# Sideways shift from the Dirac masses

Let a weak constant force carry an upper-band electron of the Haldane model adiabatically along Γ–K–K′–Γ. Berry curvature moves it sideways, mostly near the two valleys. If each valley is replaced by a massive Dirac cone, its contribution is simply

$$\frac{y_K}{a}=\frac{v}{\delta-m},\qquad \frac{y_{K'}}{a}=-\frac{v}{\delta+m}.$$

Here $a$ is the lattice constant, $\delta$ the sublattice potential, $m=-0.82$ eV the mass from complex second-neighbour hopping, and $v=\sqrt3\,t_1/2=2.36$ eV, with nearest-neighbour hopping $t_1=2.72$ eV. How far can $\delta$ be varied before the full lattice is needed?

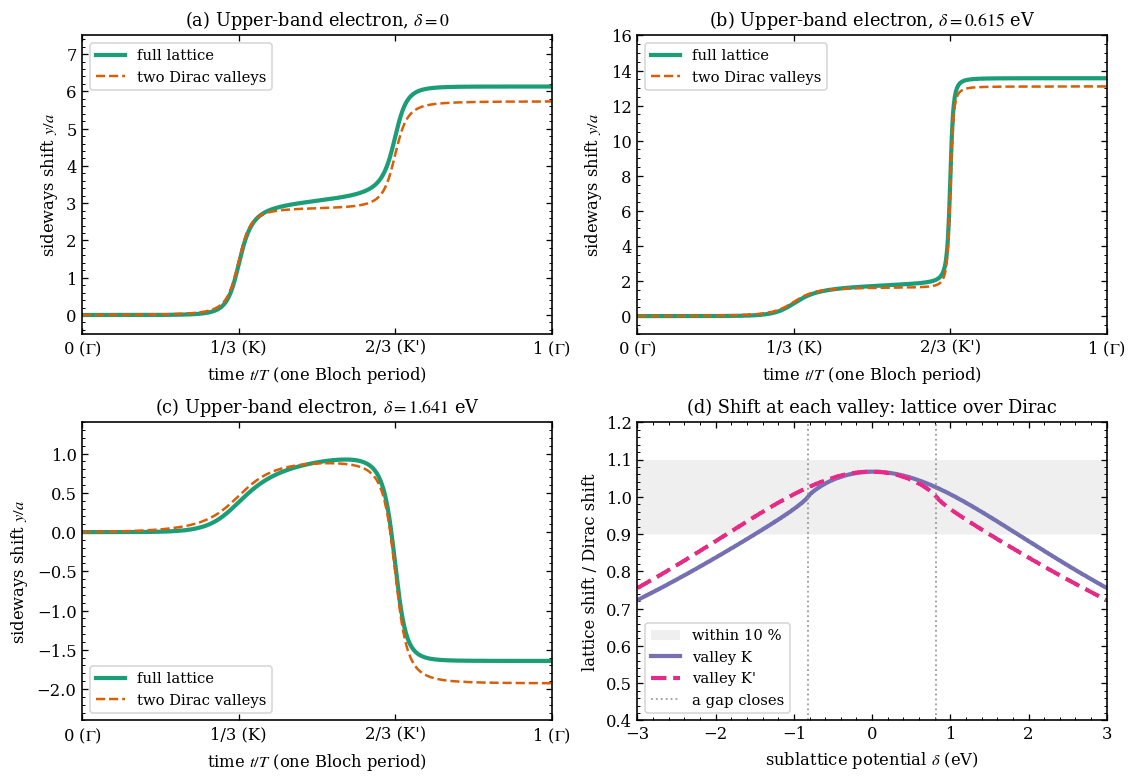

Compare the K′ steps in (a) and (c), measuring the teal curve from $t/T=1/2$ to the end. The gap at K′ is the same in both, 1.64 eV, and the formula gives steps of equal size and opposite sign, $+2.87$ and $-2.87$. The teal steps are not equal in size. Subtract the formula's value from each: both remainders are positive, a few tenths of a lattice constant.

This remainder comes from curvature that the cone misrepresents away from the valley. It keeps its sign when the mass changes sign, so it lengthens the upward step and shortens the downward one. That is why the magenta curve in (d) passes through 1 at the right-hand dotted line. As the gap closes there, the Dirac step grows as $1/|\delta+m|$ but the remainder only as $\ln(1/|\delta+m|)$, because the mass varies quadratically with distance from the valley. The relative error therefore vanishes.

The size of the gap alone therefore does not set the accuracy. For these hoppings, both valley formulas hold within 10 % for $|\delta|\lesssim1.5$ eV, a range that includes both gap closings. The limit on the right is where the magenta curve leaves the grey band; K lasts longer on that side.

For the net shift, the same tolerance is guaranteed only while the two steps add, $|\delta|<|m|$. Beyond that they partly cancel, and the relative error of the sum can exceed that of either step, as the end points in (c) show.

Time and hardware: the calculation behind this took 0.11 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
